The quasi-chemical adsorption isotherm, in margin comments

1. On what is assumed

The isotherm relates the gas pressure p to the coverage θ at a fixed temperature T. It is derived here from five premises about the system and one approximation, (P6), which is stated in comment 4.

(P1) The surface is a rigid lattice of M equivalent sites, each with z nearest neighbours, with periodic boundaries. It carries N adsorbed particles, and M tends to infinity at fixed θ = N/M, with 0 < θ < 1.

(P2) A site is empty or holds one particle. An adsorbed particle has a partition function ζ(T), which contains its binding energy and its vibrations and does not depend on its neighbours.

(P3) Two particles on neighbouring sites add an energy w, independent of T and θ. There is no other lateral interaction. The energy w belongs to the pair, not to each partner, and w > 0 means repulsion.

(P4) The layer is uniform: every site has the same probability θ of being occupied, and every pair of neighbouring sites has the same pair probabilities.

(P5) The layer is in equilibrium with an ideal gas, each molecule of which yields ν identical adsorbed particles.

With k the Boltzmann constant, three abbreviations are used:

u = w/kT,  η = exp(−u),  f = η − 1.

Repulsion corresponds to η < 1 and f < 0, attraction to η > 1 and f > 0.

2. On why three kinds of pair need one variable

Call the link between two neighbouring sites a bond. Each site has z bond ends and each bond has two, so there are B = zM/2 bonds. Let B₁₁ of them have both ends occupied, B₀₀ both ends empty, and Bₘ one end of each kind. Counting the occupied ends and then the empty ends gives

2B₁₁ + Bₘ = zN,  2B₀₀ + Bₘ = z(M − N).  (1)

Define x₁₁ = B₁₁/B, x₀₀ = B₀₀/B and y = Bₘ/2B. The factor 2 makes y the probability that a specified end of a bond is occupied and the other end empty; the fraction of mixed bonds is 2y. Dividing (1) by 2B = zM gives

x₁₁ = θ − y,  x₀₀ = 1 − θ − y.  (2)

At a given coverage the single number y therefore fixes all the pair fractions. They are positive when y lies between 0 and the smaller of θ and 1 − θ. Particles placed at random have y = θ(1 − θ) and x₁₁ = θ².

3. On where the difficulty sits

By (P3) the lateral energy of a configuration is wB₁₁. Let g be the number of configurations of N particles that have a given B₁₁. With (P2), the canonical partition function is

Z = ζᴺ Σ g η^(B₁₁),  (3)

where the sum runs over B₁₁. Each placement of the particles is counted once in some g, so

Σ g = C(M, N),  (4)

with C(M, N) = M!/[N!(M − N)!]. Equations (3) and (4) follow from the premises without approximation. What remains to be supplied is the way the total (4) is shared among the values of B₁₁.

4. On what “independent pairs” means

Imagine the B bonds cut apart, so that each end can be marked occupied or empty without regard to the other ends that meet at the same site. The number of markings with prescribed B₁₁, B₀₀ and Bₘ is

Ω = B! 2^(Bₘ)/(B₁₁! B₀₀! Bₘ!).  (5)

The factorials choose which bonds are of which kind, and the power of 2 chooses the occupied end of each mixed bond. This Ω cannot itself be g, because it includes markings in which one site is occupied as seen from one bond and empty as seen from another.

Its sum over B₁₁ is known, however. By (1) every marking has zN occupied ends among zM, and every choice of zN ends is one marking, so Σ Ω = C(zM, zN). The ratio Ω/C(zM, zN) is thus a normalised distribution of B₁₁.

(P6) The quasi-chemical approximation: the configurations of the lattice are taken to be distributed over B₁₁ in the same proportions as the markings of the separated bonds. That is,

g = C(M, N) Ω/C(zM, zN).  (6)

This choice satisfies the sum rule (4) by construction.

5. On the factor z − 1 in the entropy

Apply Stirling's formula, ln n! = n ln n − n + O(ln n), and keep the terms proportional to M. Define

s₁ = −θ ln θ − (1 − θ) ln(1 − θ),

s₂ = −x₁₁ ln x₁₁ − x₀₀ ln x₀₀ − 2y ln y.

Then ln C(M, N) = Ms₁ and ln C(zM, zN) = zMs₁. In ln Ω the mixed bonds contribute −2By ln(2y) from the factorials and 2By ln 2 from the power of 2. These add to −2By ln y, so ln Ω = Bs₂. Equation (6) becomes

(ln g)/M = (z/2)s₂ − (z − 1)s₁.  (7)

The first term counts each site z times, once with each of its bonds, and the second term removes z − 1 of those counts. For random placement s₂ = 2s₁, and (7) reduces to s₁, as (4) requires of the largest term.

6. On replacing the sum by one term

The sum in (3) has at most B + 1 terms, none negative. Its logarithm therefore exceeds the logarithm of its largest term by at most ln(B + 1), and this difference divided by M tends to zero. The Helmholtz energy F = −kT ln Z is then given by

F/(MkT) = −θ ln ζ + φ,

φ = (z/2)(u x₁₁ − s₂) + (z − 1)s₁,  (8)

where y takes the value that makes φ smallest at the given θ. The pair fraction is thus determined by the free energy and is not a further parameter.

7. On the law of mass action and its factor 4

By (2), raising y at fixed θ lowers x₁₁ and x₀₀ by the same amount and leaves s₁ unchanged. In the derivative of s₂ the constants that come from differentiating x ln x cancel, since 1 + 1 − 2 = 0. What remains is

∂φ/∂y = (z/2)[−u + ln(y²/(x₁₁x₀₀))],

∂²φ/∂y² = (z/2)(1/x₁₁ + 1/x₀₀ + 2/y).

The second derivative is positive. The first runs from −∞ at y = 0 to +∞ where x₁₁ or x₀₀ vanishes. There is consequently one stationary point in the allowed interval, and it is the minimum. It satisfies

x₁₁x₀₀/y² = η.  (9)

In terms of bond numbers this reads B₁₁B₀₀/Bₘ² = η/4. It is the law of mass action for an exchange in which two mixed bonds turn into one doubly occupied bond and one empty bond. The exchange conserves both sums in (1) and costs the energy w, which gives the factor η. The factor 1/4 comes from the two orientations of each of the two mixed bonds. The statement that nearest-neighbour pairs are in equilibrium is therefore a consequence of (P6).

8. On which root to take

Inserting (2) in (9) gives (θ − y)(1 − θ − y) = ηy², or

f y² + y − θ(1 − θ) = 0.  (10)

The square root of the discriminant is

b = √[1 − 4θ(1 − θ)(1 − exp(−w/kT))].  (11)

Since 1 − 4θ(1 − θ) = (1 − 2θ)², its square can also be written

b² = (1 − 2θ)² + 4θ(1 − θ)η.  (12)

Hence b is real and larger than |1 − 2θ| for either sign of w. The roots of (10) are y = (−1 ± b)/2f. Using b² − 1 = 4θ(1 − θ)f to remove f, they become y = 2θ(1 − θ)/(1 ± b). The upper sign, together with (2), gives

y = 2θ(1 − θ)/(1 + b),

x₁₁ = θ(b − 1 + 2θ)/(1 + b),

x₀₀ = (1 − θ)(b + 1 − 2θ)/(1 + b).  (13)

All three are positive because b > |1 − 2θ|. This root is therefore the single minimum found in comment 7, and the other lies outside the allowed interval. The form (13) also holds at w = 0, where b = 1 and the random values return. For repulsion b < 1, so y > θ(1 − θ) and x₁₁ < θ²: there are fewer occupied pairs than in a random layer. For attraction the inequalities are reversed.

9. On why y need not be differentiated

The chemical potential of the adsorbed particles is μ = ∂F/∂N at fixed M and T. Define their activity as a = ζ exp(μ/kT). Equation (8) then gives ln a = dφ/dθ, where y follows θ according to (13). By the chain rule,

dφ/dθ = ∂φ/∂θ + (∂φ/∂y)(dy/dθ).

The last term vanishes because ∂φ/∂y = 0 at the minimum. At fixed y, equation (2) shows that x₁₁ rises and x₀₀ falls at unit rate with θ. Thus ∂s₂/∂θ = −ln(x₁₁/x₀₀), while ds₁/dθ = −ln[θ/(1 − θ)], and

ln a = (z/2)[u + ln(x₁₁/x₀₀)] − (z − 1) ln[θ/(1 − θ)].  (14)

10. On how the exponent z/2 becomes z

The first bracket of (14) is the logarithm of x₁₁/(ηx₀₀). Equation (9) gives x₁₁/η = y²/x₀₀, so this quantity is the square (y/x₀₀)². Taking the exponential of (14) and separating one factor θ/(1 − θ) gives

a = [θ/(1 − θ)] Gᶻ,  G = (1 − θ)y/(θx₀₀).  (15)

From (13), y/x₀₀ = 2θ/(b + 1 − 2θ), and therefore

G = (2 − 2θ)/(b + 1 − 2θ).  (16)

The explicit term in u has been absorbed by the law of mass action. The interaction now enters through b.

11. On which power of the pressure stands on the left

The chemical potential of an ideal gas is kT ln(p/p₀), where p₀(T) has the dimension of a pressure and refers to the same zero of energy as ζ. By (P5) equilibrium requires this to equal νμ. It follows that a^ν = Kp, with K = ζ^ν/p₀. The constant K depends on temperature, has the dimension of an inverse pressure, and contains no lateral interaction. With (15) and (16) the quasi-chemical isotherm is

(Kp)^(1/ν) = [θ/(1 − θ)] [(2 − 2θ)/(b + 1 − 2θ)]ᶻ,  (17)

with b given by (11). For a molecule that adsorbs intact, ν = 1 and the left side is Kp. For a diatomic molecule that dissociates into two like atoms, such as H₂, ν = 2 and the left side is √(Kp). In that case θ counts atoms per site and w is the energy of a pair of atoms. The equilibrium condition equates chemical potentials, so no assumption about the sites on which the two atoms first land is needed.

12. On what the bracket means

In the grand canonical ensemble a configuration has the weight aᴺη^(B₁₁). Choose a site, and match each configuration in which it is empty with the one that differs by having it filled. If n of its neighbours are occupied, the second weight is aηⁿ times the first. Summing over all such matches gives

θ/(1 − θ) = a⟨ηⁿ⟩₀,  (18)

where ⟨ ⟩₀ is the average over configurations with the chosen site empty. This identity does not use (P6).

A given neighbour of an empty site is empty with probability x₀₀/(1 − θ) and occupied with probability y/(1 − θ). If the z neighbours are treated as independent of one another, the average factorises:

⟨ηⁿ⟩₀ = [(x₀₀ + ηy)/(1 − θ)]ᶻ.

By (9), ηy = x₁₁x₀₀/y, so x₀₀ + ηy = x₀₀(y + x₁₁)/y = θx₀₀/y. The bracket is therefore 1/G, and (18) reproduces (15). Thus 1/G is the mean Boltzmann factor that one neighbouring site presents to an arriving particle. Since x₀₀ + y = 1 − θ, it can also be written

1/G = 1 + fy/(1 − θ) = 1 + 2θf/(1 + b).  (19)

This second route needs two things: the relation (9) and the independence of the neighbours. Both hold without approximation on an infinite chain, where z = 2. Removing one bond splits the chain into two independent halves, so the probability of a pair is a factor for the left end, times a factor for the right end, times η if both are occupied. The end factors cancel in x₁₁x₀₀/y², which leaves (9). Holding one site empty likewise separates its two neighbours. For the chain, (17) therefore follows from (P1) to (P5) without (P6).

13. On the limit of weak interaction

At w = 0, b = 1 and G = 1, and (17) is the Langmuir isotherm (Kp)^(1/ν) = θ/(1 − θ). For small f, equation (11) gives 2/(1 + b) = 1 − θ(1 − θ)f + O(f²). Inserting this in (19) and expanding the logarithm gives

ln G = −θf + θ²(3/2 − θ)f² + O(f³).

With f = −u + u²/2 + O(u³), this becomes

ln G = θu − ½θ(1 − θ)(1 − 2θ)u² + O(u³).  (20)

The first term alone gives the random-mixing isotherm,

(Kp)^(1/ν) = [θ/(1 − θ)] exp(zθw/kT),  (21)

which also follows from (8) if y is held at θ(1 − θ) instead of being optimised. The second term of (20) is the leading effect of pair correlation. For either sign of w it lowers the pressure below half coverage and raises it above half coverage.

14. On the symmetry about half coverage

Exchanging θ and 1 − θ leaves b unchanged. From (16) and (12),

G(θ)G(1 − θ) = 4θ(1 − θ)/[b² − (1 − 2θ)²] = 1/η.

The factors θ/(1 − θ) cancel in the corresponding product of activities, so

a(θ)a(1 − θ) = exp(zu).  (22)

At θ = 1/2 this gives a = exp(zu/2), and the pressure of half coverage is

p½ = exp(νzw/2kT)/K.  (23)

In general p(θ)p(1 − θ) = p½², so the plot of ln p against θ has a centre of symmetry at θ = 1/2. Equation (21) gives the same p½. The pressure of half coverage therefore does not distinguish the two isotherms.

15. On whether a pressure determines one coverage

Differentiating (10) with respect to θ gives (2fy + 1)dy/dθ = 1 − 2θ. For the chosen root 2fy + 1 = b, so

dy/dθ = (1 − 2θ)/b.  (24)

With (2) and (13) this yields

d(ln x₁₁)/dθ = (1 + b)/(bθ),

d(ln x₀₀)/dθ = −(1 + b)/[b(1 − θ)].

Inserting these in the derivative of (14) gives

d(ln a)/dθ = [1 − z/2 + z/(2b)]/[θ(1 − θ)].  (25)

For repulsion b < 1, the numerator exceeds 1, and the pressure rises steadily with coverage. Each pressure then corresponds to one uniform state.

For attraction b > 1, with its largest value √η at θ = 1/2. If z > 2, the numerator first vanishes on cooling when √η = z/(z − 2). This defines the critical temperature of the approximation:

kTc = |w|/(2 ln[z/(z − 2)]).  (26)

For z = 6, kTc = 1.23|w|. Below Tc there is an interval in which φ is concave in θ, so that a mixture of two coverages has a lower free energy than the uniform layer. By (22), φ − zuθ/2 is symmetric about θ = 1/2, and its two minima share a horizontal tangent. The coexisting coverages are thus the two outer solutions of (17) at p = p½. Between them (P4) is not met.

16. On what the triangular lattice adds

On a triangular lattice, with z = 6, the neighbours of a site form a ring in which each touches two others. The effect on the independence used in comment 12 can be calculated at low coverage. Let nⱼ be 1 if neighbour j is occupied and 0 if it is empty. Then ηⁿ is the product of the six factors 1 + fnⱼ, and

⟨ηⁿ⟩₀ = 1 + 6fy/(1 − θ) + f² Σ⟨nᵢnⱼ⟩₀ + O(θ³),

where the sum runs over the 15 pairs of neighbours. To lowest order θ = a, and two given sites are both occupied with probability ηθ² if they touch and θ² if they do not. Hence y = θ − ηθ² + O(θ³), which agrees with the expansion of (13), so the term linear in f is the same in both treatments to this order.

The sum is different. Six of the 15 pairs touch, so it equals (9 + 6η)θ², whereas independent neighbours give 15θ². The lattice average therefore exceeds the factorised one by 6f³θ², and (18) gives

ln a(lattice) − ln a(quasi-chemical) = 6(1 − η)³θ² + O(θ³).  (27)

The isotherm (17) thus has the correct term of first order in θ in ln(a/θ). For repulsion on this lattice it underestimates the pressure at second order.

The triangles also impose a bound. A triangle of sites has either no mixed bond or two, and each bond belongs to two triangles, so 2y ≤ 2/3 in every configuration. By (24) and (13), the quasi-chemical value of 2y is largest at θ = 1/2, where it equals 1/(1 + √η). It respects the bound at all coverages if √η ≥ 1/2, that is, if

w/kT ≤ 2 ln 2.  (28)

For stronger repulsion (P6) assigns to the half-filled layer more mixed bonds than the triangular lattice can hold. Condition (28) is therefore necessary for using (17) over the whole range of coverage on this lattice.

17. On the heat of adsorption

Define the isosteric heat per gas molecule as Q = kT²(∂ ln p/∂T) at fixed θ. Since ln p = ν ln a − ln K, it consists of a part Q₀ = −kT² d(ln K)/dT, which does not depend on coverage, and a part from the temperature dependence of a.

At fixed θ, φ depends on temperature through u. Because φ is stationary in y, its derivative with respect to u is the explicit one in (8), namely (z/2)x₁₁. Exchanging the order of the derivatives with respect to u and θ, and using (2) and (24), gives

∂(ln a)/∂u = (z/2)dx₁₁/dθ = (z/2)[1 − (1 − 2θ)/b].

By (P3), kT² du/dT = −w, and therefore

Q = Q₀ − (νzw/2)[1 − (1 − 2θ)/b].  (29)

The difference Q₀ − Q tends to zero for the empty surface, equals νzw/2 at half coverage, and tends to νzw for the full layer, where each of the ν added particles meets z occupied neighbours.

18. A numerical illustration: H on Pt(111)

Model the (111) face of a platinum contact as a triangular lattice of equivalent hollow sites, one per surface atom, so that z = 6. Let H₂ adsorb on it dissociatively, so that ν = 2. Take T = 300 K, an assumed repulsion w = 20 meV between neighbouring H atoms, and an assumed equilibrium constant K = 10 Pa⁻¹ at this temperature. The results rest on these assumed parameters and are those of the model, not measured properties of platinum.

The reduced interaction is u = 0.774, and η = 0.461. This u is below the limit 2 ln 2 = 1.39 set by (28). Because w > 0, equation (25) gives one uniform state for each pressure.

Consider the coverage θ = 1/3. Equation (11) gives b = 0.7219. By (13) the fractions of doubly occupied, mixed and empty bonds are

x₁₁ = 0.0752, 2y = 0.516, x₀₀ = 0.409.

A random layer would have 1/9, 4/9 and 4/9. The repulsion has reduced the number of H–H pairs to 0.677 of the random number.

Equation (16) gives G = 1.264, so G⁶ = 4.07. With θ/(1 − θ) = 1/2, the activity is a = 2.03. The H₂ pressure that maintains this coverage is

p = a²/K = 0.414 Pa.

By (29), the isosteric heat lies 64.6 meV per H₂ molecule below its value on the empty surface.

The same steps at other coverages give the following pressures, listed beside those of the Langmuir isotherm and of the random-mixing isotherm (21) with the same K.

θ | Langmuir, Pa | random mixing, Pa | quasi-chemical, Pa
1/6 | 0.00400 | 0.0188 | 0.0137
1/3 | 0.0250 | 0.552 | 0.414
1/2 | 0.100 | 10.4 | 10.4
2/3 | 0.400 | 195 | 260
5/6 | 2.50 | 5730 | 7830

The quasi-chemical pressure is below the random-mixing pressure in the first two rows and above it in the last two, in agreement with the sign of the second term of (20). In the middle row the two coincide at p½ = 10.4 Pa, as (23) requires. The repulsion between neighbouring H atoms raises the pressure needed to half-fill the model surface by the factor exp(6w/kT) = 104 over the Langmuir value.

The plot below shows the three isotherms on a logarithmic pressure axis, for z = 6, ν = 2, T = 300 K, K = 10 Pa⁻¹ and, in the two with interaction, w = 20 meV. The repulsion lifts the pressure above the Langmuir curve by a factor that grows steadily with coverage, and random mixing accounts for most of this rise. Pair correlation is the small remaining difference: the quasi-chemical curve lies below the random-mixing curve for θ < 1/2, crosses it at p½, their common centre of symmetry, and lies above it for θ > 1/2.

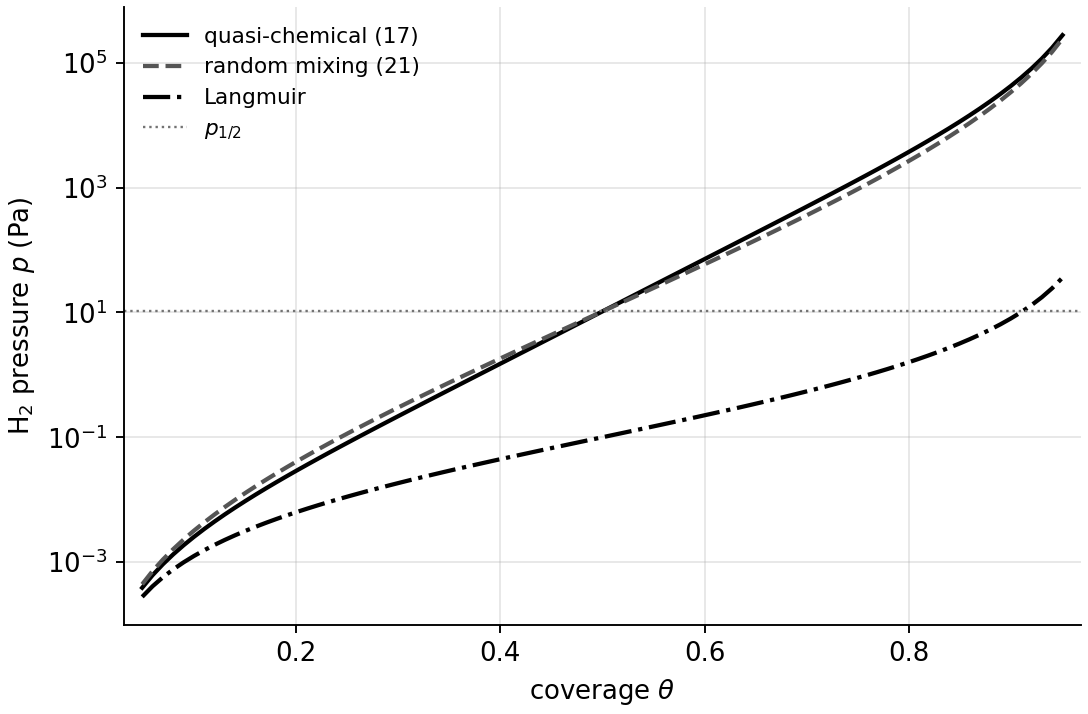

